# Gauge freedom of the stress density

**Conventions.** Repeated Cartesian indices are summed. Tension is positive. A stress $\sigma_{ab}$ balances a body force density $f_a$ when $\partial_b\sigma_{ab}+f_a=0$. One electron of mass $m$ occupies a real, normalised stationary state $\psi$ in an external potential energy $V$; $n=\psi^2$.

## Problem 1. A stress that balances the force

Show that
$$\sigma^{0}_{ab}=-\frac{\hbar^2}{m}\,\partial_a\psi\,\partial_b\psi+\frac{\hbar^2}{4m}\,\partial_a\partial_b n$$
balances $f_a=-n\,\partial_aV$.

**Solution.** Since $\partial_a\partial_b n=2\partial_a\psi\,\partial_b\psi+2\psi\,\partial_a\partial_b\psi$,
$$\sigma^0_{ab}=\frac{\hbar^2}{2m}\left(\psi\,\partial_a\partial_b\psi-\partial_a\psi\,\partial_b\psi\right).$$
In the divergence the terms $\partial_b\psi\,\partial_a\partial_b\psi$ cancel:
$$\partial_b\sigma^0_{ab}=\frac{\hbar^2}{2m}\left(\psi\,\partial_a\nabla^2\psi-\partial_a\psi\,\nabla^2\psi\right).$$
The Schrödinger equation gives $\nabla^2\psi=(2m/\hbar^2)(V-E)\psi$. Insertion leaves $\partial_b\sigma^0_{ab}=n\,\partial_aV$, which is the balance.

## Problem 2. The gauge term and the cell average

Show that every member of the family
$$\sigma^{\beta}_{ab}=\sigma^0_{ab}+\beta\,\frac{\hbar^2}{m}\,\chi_{ab},\qquad \chi_{ab}=\partial_a\partial_b n-\delta_{ab}\nabla^2n,$$
with constant $\beta$, balances the same force and has the same volume integral. Take $n$ either periodic, integrated over a cell, or exponentially decaying, integrated over all space.

**Solution.** Divergence: $\partial_b\chi_{ab}=\partial_a\nabla^2n-\partial_a\nabla^2n=0$.

Integral: each term of $\chi_{ab}$ is a derivative of a component of $\nabla n$, so its integral is a surface integral of $\nabla n$. Opposite cell faces cancel; for a decaying density the distant surface gives zero. At a nuclear cusp $\nabla n$ is bounded, so a small excluded sphere contributes a term that vanishes with its area. Hence
$$\int\sigma^\beta_{ab}\,d^3r=\int\sigma^0_{ab}\,d^3r.$$

Zero divergence alone would not suffice: a constant tensor also has zero divergence, yet it shifts the cell average. The invariance uses the derivative form of $\chi_{ab}$.

## Problem 3. Planar profiles and their moments

Average over a lateral cell of a system periodic in $x$ and $y$; a bar marks the average. Let $\bar n(z)$ tend to $n_\pm$ as $z\to\pm\infty$, with $z\bar n'\to0$. For a crystal, a running average over one layer period is included in the bar. Which moments depend on $\beta$?

**Solution.** Lateral derivatives average to zero, so
$$\bar\chi_{zz}=\bar n''-\bar n''=0,\qquad \bar\chi_{xx}=-\bar n''.$$

- Normal stress $\bar\sigma_{zz}(z)$: invariant at each $z$.
- Zeroth moment: $\int\bar\chi_{xx}\,dz=-[\bar n']=0$. The bulk levels of $\bar\sigma_{xx}$ do not shift either, so the surface stress, the integrated excess of $\bar\sigma_{xx}$ over these levels, is invariant.
- First moment: integration by parts gives
$$\Delta\int z\,\bar\sigma_{xx}\,dz=-\beta\frac{\hbar^2}{m}\int z\,\bar n''\,dz=\beta\frac{\hbar^2}{m}(n_+-n_-),$$
where the integral is taken over the excess. It depends on $\beta$ when the two sides have different densities.
- If $n_\pm=0$, with $\bar n$ decaying exponentially, the first moment is invariant and the second shifts by $-2\beta(\hbar^2/m)\int\bar n\,dz$.

## Problem 4. The interatomic contour

Particle $j$ exerts the force $F_a$ on particle $i$, and $i$ exerts $-F_a$ on $j$. For a contour $C$ from $\mathbf r_i$ to $\mathbf r_j$ define
$$\sigma^C_{ab}(\mathbf r)=F_a\int_C\delta(\mathbf r-\mathbf l)\,dl_b .$$
What depends on $C$?

**Solution.** The integrand of the divergence is a total derivative along $C$:
$$\partial_b\sigma^C_{ab}=F_a\left[\delta(\mathbf r-\mathbf r_i)-\delta(\mathbf r-\mathbf r_j)\right].$$
This is the pair's force density for every $C$. The volume integral, $F_a(\mathbf r_j-\mathbf r_i)_b$, also depends on the end points alone.

Let $\mathbf r_j-\mathbf r_i=(X,0,d)$ with $d>0$. Integrated over $x$ and $y$, the normal component is $F_z$ for $z_i<z<z_i+d$ and zero outside, because the signed crossings of a plane add to one or zero. The first moment of the tangential component is $F_x\int_C l_z\,dl_x$:

- straight contour: $F_xX(z_i+d/2)$;
- contour first along $x$, then along $z$: $F_xXz_i$.

They differ by $F_xXd/2$. The contour thus acts like $\beta$: it moves tangential stress in $z$ without changing its total.

## Problem 5. The hydrogenic 1s state

Take a fixed nucleus and $\psi=e^{-r/a}/\sqrt{\pi a^3}$, where $V=-\hbar^2/(mar)$. Find $\sigma^\beta$, two invariants and one quantity that depends on $\beta$.

**Solution.** Here $n'=-2n/a$ and $n''=4n/a^2$. The Hessian of $n$ has radial component $n''$ and two tangential components $n'/r$. Therefore
$$\chi_{rr}=-\frac{2n'}{r}=\frac{4n}{ar},\qquad \chi_t=-n''-\frac{n'}{r}=-\frac{4n}{a^2}+\frac{2n}{ar}.$$
In $\sigma^0_{rr}$ the two terms cancel, and $\sigma^0_t=-\hbar^2n/(2mar)$. Altogether
$$\sigma^\beta_{rr}=\frac{\hbar^2n}{m}\,\frac{4\beta}{ar},\qquad
\sigma^\beta_t=\frac{\hbar^2n}{m}\left[\frac{4\beta-1}{2ar}-\frac{4\beta}{a^2}\right].$$
Check: $\partial_r\sigma_{rr}+2(\sigma_{rr}-\sigma_t)/r=\hbar^2n/(mar^2)=nV'$ for every $\beta$.

*Invariant 1, the volume integral.* With $\int n/r\,d^3r=1/a$, the trace $\sigma_{rr}+2\sigma_t$ integrates to $-\hbar^2/(ma^2)$. By spherical symmetry
$$\int\sigma^\beta_{xx}\,d^3r=-\frac{\hbar^2}{3ma^2}.$$

*Invariant 2, the normal force through the plane $z=0$.* On this plane $\sigma_{zz}=\sigma_t$. By Problem 3, with lateral integrals in place of averages, $\beta=0$ may be used:
$$\int\sigma_{zz}\,dx\,dy=-\frac{\hbar^2}{2ma}\,2\pi\int_0^\infty n\,dr=-\frac{\hbar^2}{2ma^3}.$$

*A dependent quantity.* The full tangential profile is even in $z$, so its first moment about the nucleus is zero. Take the half $z>0$:
$$M=\int_{z>0}z\,\sigma^\beta_{xx}\,d^3r .$$
At $\beta=0$, $\sigma_{xx}=\sigma_t(1-x^2/r^2)$. The angular integral of $z(1-x^2/r^2)$ over the half-sphere is $3\pi r/4$, and $\int_0^\infty r^2n\,dr=1/(4\pi)$, so $M=-3\hbar^2/(32ma)$.

For the shift let $\nu(z)=\int n\,dx\,dy$. It is even and smooth enough that $\nu'(0)=0$, and $\nu(0)=1/(2a)$. Then $\int_0^\infty\nu''dz=0$ and $\int_0^\infty z\nu''dz=\nu(0)$. The zeroth moment of the half profile stays fixed, while
$$M=-\frac{\hbar^2}{ma}\left(\frac{3}{32}+\frac{\beta}{2}\right).$$

All three curves cross at $z=a/2$, where $\nu''=0$ and the gauge term vanishes. They show the tangential stress $\sigma^\beta_{xx}$ of the 1s state, integrated over $x$ and $y$, on the half $z>0$ for $\beta=-1/4$, $0$ and $1/4$. Raising $\beta$ shifts the profile towards tension on the nuclear side of the crossing and towards compression beyond it, while the signed area under the curve stays the same.

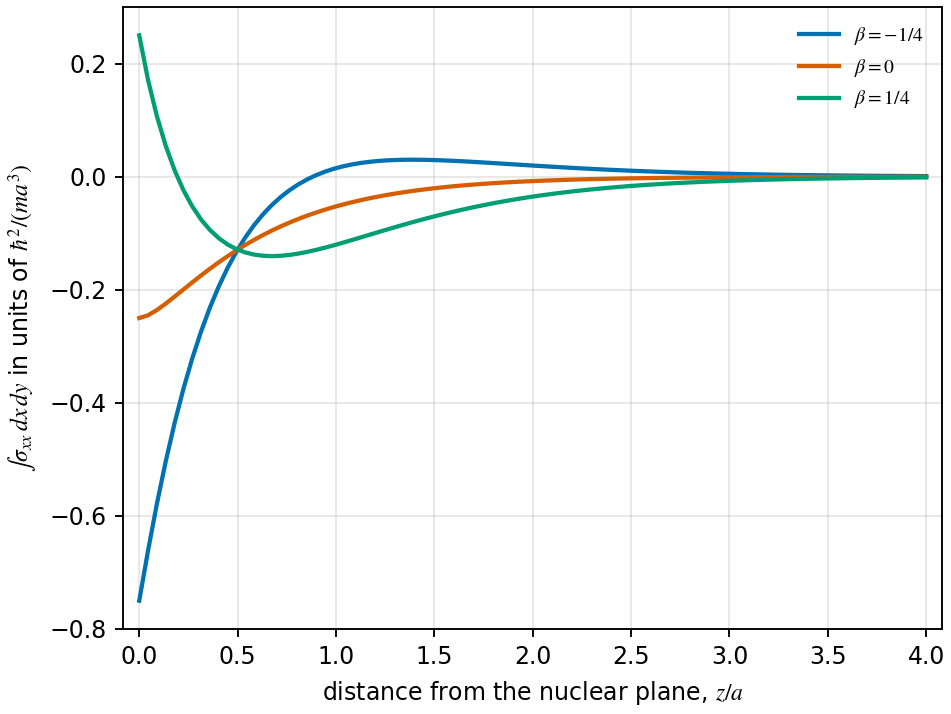

## Problem 6. Numbers: hydrogen and a model donor

Evaluate at $r=2a$ for the hydrogen atom, with $m$ the electron mass and $a$ the Bohr radius. Repeat for a model shallow donor in a semiconductor with an isotropic parabolic band, assumed effective mass 0.25 electron masses and assumed relative permittivity 12. There $\psi$ is the envelope function, and $a=4\pi\varepsilon_0\varepsilon_r\hbar^2/(me^2)$ with $m$ the effective mass.

**Solution.** At $r=2a$ set $P=\hbar^2e^{-4}/(\pi ma^5)$. Then
$$\sigma_{rr}=2\beta P,\qquad \sigma_t=-\left(\tfrac14+3\beta\right)P .$$
For hydrogen $P$ is 172 GPa. The donor has $a$ = 2.54 nm and $P$ = 2690 Pa.

| $\beta$ | H: $\sigma_{rr}$ (GPa) | H: $\sigma_t$ (GPa) | H: $M$ (eV Å) | donor: $\sigma_t$ (Pa) |
|---|---|---|---|---|
| $-1/4$ | −85.8 | 85.8 | 0.450 | 1350 |
| $0$ | 0 | −42.9 | −1.35 | −673 |
| $1/8$ | 42.9 | −107 | −2.25 | −1680 |
| $1/4$ | 85.8 | −172 | −3.15 | −2690 |

The following values hold for every row:

| Invariant | H | donor |
|---|---|---|
| $\int\sigma_{xx}\,d^3r$ | −9.07 eV | −15.7 meV |
| normal force through $z=0$ | −41.2 nN | −1.49 pN |

Between $\beta=-1/4$ and $\beta=1/4$ the tangential stress at $r=2a$ turns from tension to compression, and $M$ changes sign. Neither sign is fixed by force balance. The integrated stress and the force through the plane are the same throughout the family.